# Appendix: Inferring power-law drift and its spread from gain-corrected nitride charge-trap weights

## Model and conventions

An analogue weight is stored as the drain current $I$ of an n-channel cell with a nitride trapping layer, read in the subthreshold region at fixed gate and drain voltages. With elementary charge $q>0$, threshold voltage $V_T$, slope factor $n$ and temperature $T$,

$$I=I_0\exp\left[\frac{q(V_G-V_T)}{n k_BT}\right].$$

The prefactor $I_0$, $n$ and $T$ stay constant in time, and $n$ is the same for all cells. Electrons leaving the nitride lower the threshold as

$$V_T(t)=V_T(t_0)-s\ln\frac{t}{t_0}.$$

Here $t$ is counted from programming, $t_0$ is the first reading, and $s$ is a voltage. Substitution gives the ratio of the two currents of one cell,

$$x=\frac{I(t)}{I(t_0)}=\left(\frac{t}{t_0}\right)^{k}=e^{kL},\qquad k=\frac{qs}{nk_BT},\qquad L=\ln\frac{t}{t_0}.$$

Across the cells, $k$ is Gaussian with mean $\bar k$ and standard deviation $\sigma_k$. Completing the square in the Gaussian integral yields every moment of $x$:

$$\langle x^p\rangle=\exp\left(p\bar kL+\tfrac12p^2\sigma_k^2L^2\right).$$

A global correction divides all currents read at time $t$ by the mean gain $G=\langle x\rangle$. The corrected weight, relative to its initial value, is $x/G$. Its mean is 1 and its variance is

$$r^2=\frac{\langle x^2\rangle}{\langle x\rangle^2}-1=e^{\sigma_k^2L^2}-1.$$

The common factor $e^{\bar kL}$ has cancelled, so the correction removes the mean drift and leaves the part due to the spread of $k$.

## Problem

The following data are made for this exercise and rounded as readings would be. Five separate blocks of 4000 cells each, drawn independently from one population, are programmed and read at $t_0=$ 1 s. Each block is read a second time, at its own time $t_j$. The table gives the block average $g_j$ of $x$ and the relative standard deviation $r_j$ of $x$ about that average. The variance is formed with the divisor $N$, the number of cells in a block.

| Block $j$ | $t_j$ (s) | Mean gain $g_j$ | Residual $r_j$ (%) |
|---|---|---|---|
| 1 | 10 | 1.245 | 4.11 |
| 2 | 100 | 1.531 | 8.38 |
| 3 | 1000 | 1.922 | 12.43 |
| 4 | 10000 | 2.375 | 16.89 |
| 5 | 86400 | 2.955 | 20.49 |

Between the two readings of a block, the scale of the current meter changes by a factor $1+\varepsilon_j$ common to all its cells. The $\varepsilon_j$ are independent, with mean zero and standard deviation $u_c=$ 0.5%. The cells have no other reading error. A separate sweep at 300 K gives the subthreshold swing $S=$ 120 mV per decade of current, with standard uncertainty 2 mV per decade.

Find $\bar k$, $\sigma_k$, the slope factor $n$, and the mean and spread of $s$, with their standard uncertainties. Then find the time at which the residual reaches 10%.

## Solution

### Inverting each block

The residual contains $\sigma_k$ alone, and the mean gain then supplies $\bar k$. Define

$$y_j=\ln(1+r_j^2),\qquad \mu_j=\ln g_j-\tfrac12y_j.$$

In the model these equal $\sigma_k^2L_j^2$ and $\bar kL_j$. Each block therefore gives its own pair of estimates,

$$Q_j=\frac{y_j}{L_j^2}\ \text{for}\ \sigma_k^2,\qquad k_j=\frac{\mu_j}{L_j}\ \text{for}\ \bar k.$$

| Block $j$ | $L_j$ | $k_j$ | $u(k_j)$ | $\sqrt{Q_j}$ |
|---|---|---|---|---|
| 1 | 2.303 | 0.09480 | 0.00219 | 0.01784 |
| 2 | 4.605 | 0.09173 | 0.00112 | 0.01817 |
| 3 | 6.908 | 0.09347 | 0.00078 | 0.01793 |
| 4 | 9.210 | 0.09239 | 0.00061 | 0.01821 |
| 5 | 11.37 | 0.09351 | 0.00052 | 0.01784 |

The standard uncertainties $u(k_j)$ in the fourth column follow from the next step.

### Errors of one block

Let $m_1$ and $m_2$ be the block averages of $x$ and $x^2$ before the scale error acts. Their relative sampling errors are $a=m_1/\langle x\rangle-1$ and $b=m_2/\langle x^2\rangle-1$. The scale error multiplies $m_1$ by $1+\varepsilon$ and $m_2$ by $(1+\varepsilon)^2$. Since $1+r^2=m_2/m_1^2$, it cancels in $y$. To first order in all errors,

$$\delta y=b-2a,\qquad \delta\mu=\varepsilon+2a-\tfrac12b.$$

With $w=e^{\sigma_k^2L^2}$, the moments up to the fourth give

$$N\langle a^2\rangle=w-1,\qquad N\langle ab\rangle=w^2-1,\qquad N\langle b^2\rangle=w^4-1.$$

Squaring and multiplying the two first-order errors leads to

$$\mathrm{var}(y)=\frac{B}{N},\qquad \mathrm{var}(\mu)=u_c^2+\frac{A}{N},\qquad \mathrm{cov}(\mu,y)=\frac{C}{N},$$

$$B=(w-1)^2(w^2+2w-1),$$

$$A=\tfrac14(w-1)(w^3+w^2-7w+9),$$

$$C=-\tfrac12(w-1)^3(w+3).$$

Division by powers of $L$ turns these into the errors of the block estimates:

$$u^2(Q_j)=\frac{B_j}{NL_j^4},\qquad u^2(k_j)=\frac{u_c^2+A_j/N}{L_j^2}.$$

As $\sigma_kL\to0$, $A\to\sigma_k^2L^2$ and $B\to2\sigma_k^4L^4$. In this limit the sampling parts of $u^2(k_j)$ and $u^2(Q_j)$ become $\sigma_k^2/N$ and $2\sigma_k^4/N$, which don't depend on time. The scale error in $k_j$ does: its part of $u(k_j)$ is $u_c/L_j$, so a late reading suppresses it.

### Combining the blocks

For $\sigma_k^2$ the plain mean is taken,

$$\hat Q=\frac15\sum_jQ_j,\qquad u^2(\hat Q)=\frac1{25}\sum_j\frac{B_j}{NL_j^4}.$$

All $w_j$ in the error formulas are evaluated as $\exp(\hat QL_j^2)$. For $\bar k$, minimising $\sum_j(k_j-\bar k)^2/u^2(k_j)$ gives the weighted mean

$$\hat k=\sum_jp_jk_j,\qquad p_j=\frac{1/u^2(k_j)}{\sum_i1/u^2(k_i)},\qquad u^2(\hat k)=\frac{1}{\sum_j1/u^2(k_j)}.$$

The weights depend on $\hat Q$. Because they sum to 1, their error multiplies deviations $k_j-\bar k$ and enters $\hat k$ in second order. The results are

- $\hat k=$ 0.09304, with standard uncertainty 0.00033;
- $\hat\sigma_k=\sqrt{\hat Q}=$ 0.01800, with standard uncertainty $u(\hat Q)/(2\hat\sigma_k)=$ 0.00009.

Leaving out the term $\tfrac12y_j$, that is, reading $\bar k$ from $\ln g_j/L_j$ with the same weights, would raise the estimate by 0.00147. This is 4.4 times the standard uncertainty of $\hat k$. The shift arises because the mean of an exponential exceeds the exponential of the mean.

### Consistency and rounding

The five $k_j$ test the power law. Their weighted sum of squares about $\hat k$ is $X=$ 4.27. For normally distributed errors with the stated variances, $X$ follows a chi-squared distribution with 4 degrees of freedom, and the probability of a larger value is

$$P=\left(1+\frac X2\right)e^{-X/2}.$$

Here $P=$ 0.37, above the chosen test level of 5%. The data give no ground at that level to reject one common $\bar k$.

Rounding changes $g_j$ by at most 0.0005 and $r_j$ by at most 0.005 percentage points. At fixed weights and to first order, the largest possible shifts are

$$|\delta\hat k|\le\sum_j\frac{p_j}{L_j}\left(\frac{\delta g}{g_j}+\frac{r_j\,\delta r}{1+r_j^2}\right),\qquad
|\delta\hat Q|\le\frac15\sum_j\frac{2r_j\,\delta r}{(1+r_j^2)L_j^2}.$$

These bounds are 0.093 of $u(\hat k)$ and 0.11 of $u(\hat Q)$. The uncertainties quoted here leave rounding out.

### From exponents to threshold loss

The current grows tenfold when the gate voltage rises by $S=(nk_BT/q)\ln10$. Hence

$$n=\frac{qS}{k_BT\ln10},\qquad s=\frac{nk_BT}{q}k=\frac{S}{\ln10}k.$$

Temperature and slope factor drop out of $s$ once the swing is known. For fixed $T$, the relative uncertainty of $n$ is that of $S$. The swing and the drift data have independent errors, so

$$\left(\frac{u(\bar s)}{\bar s}\right)^2=\left(\frac{u(\hat k)}{\hat k}\right)^2+\left(\frac{u(S)}{S}\right)^2,$$

and the same holds for the spread $\sigma_s=\sigma_kS/\ln10$ with $\hat\sigma_k$ in place of $\hat k$.

| Quantity | Value | Standard uncertainty |
|---|---|---|
| $n$ | 2.016 | 0.034 |
| $\bar s$ (mV) | 4.849 | 0.083 |
| $\sigma_s$ (mV) | 0.938 | 0.016 |
| $\bar s\ln10$ (mV per decade of time) | 11.17 | 0.19 |

In both $\bar s$ and $\sigma_s$, the swing contributes more to the uncertainty than the drift data do. A better measurement of $S$ is therefore the first step towards a sharper threshold loss.

### Gain and residual predicted by the fit

The fitted gain obeys $\ln G=\hat kL+\tfrac12\hat QL^2$. Its two terms share the same cells, so their covariance is needed:

$$\mathrm{cov}(\hat k,\hat Q)=\frac15\sum_j\frac{p_jC_j}{NL_j^3},$$

$$u^2(\ln G)=L^2u^2(\hat k)+\tfrac14L^4u^2(\hat Q)+L^3\,\mathrm{cov}(\hat k,\hat Q).$$

At 86400 s this gives $G=$ 2.940 with a relative standard uncertainty of 0.38%. The mean gain of block 5 taken alone has variance $u_c^2+(w_5-1)/N$ in $\ln g_5$, or a relative standard uncertainty of 0.60%. The fit thus gives the more precise estimate of the population gain $G$ at that time.

The residual after correction at that time is $r=$ 20.7%. From $r^2=e^{\hat QL^2}-1$, its standard uncertainty is

$$u(r)=\frac{L^2e^{\hat QL^2}}{2r}u(\hat Q),$$

which amounts to 0.11 percentage points.

Solving the same relation for the time at which the residual reaches a limit $r_c$ gives

$$t_c=t_0\exp\sqrt{\frac{\ln(1+r_c^2)}{\hat Q}},\qquad
\frac{u(t_c)}{t_c}=\frac{L_c}{2}\,\frac{u(\hat Q)}{\hat Q},\qquad L_c=\ln\frac{t_c}{t_0}.$$

For $r_c=$ 10%, $t_c=$ 255 s with standard uncertainty 7.3 s. The mean exponent doesn't enter $t_c$: a population with a different $\bar k$ and the same $\sigma_k$ reaches the limit at the same time.

The time $t$ since programming is varied on a logarithmic axis, and the curve shows the residual $r$ for the fitted spread $\hat\sigma_k=$ 0.01800 and a first reading at $t_0=$ 1 s, with the measured $r_j$ of the five blocks as points. The points lie close to the curve, which rises almost in a straight line and crosses the limit of 10% at $t_c$, between the second and third blocks.

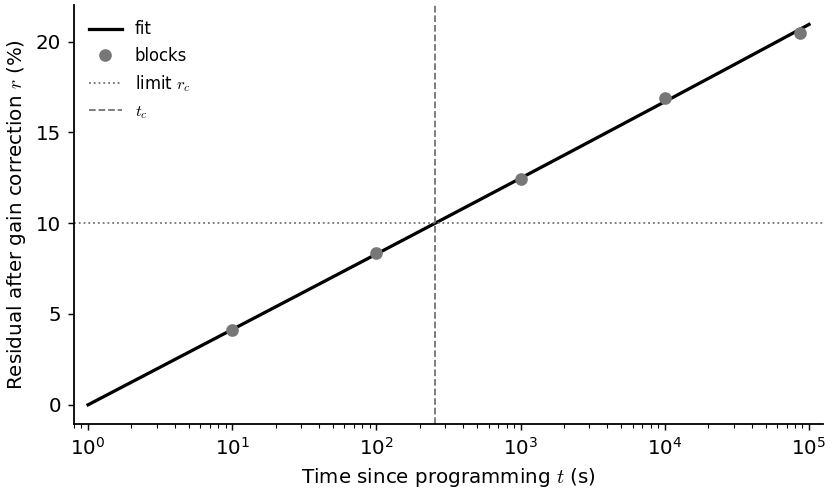

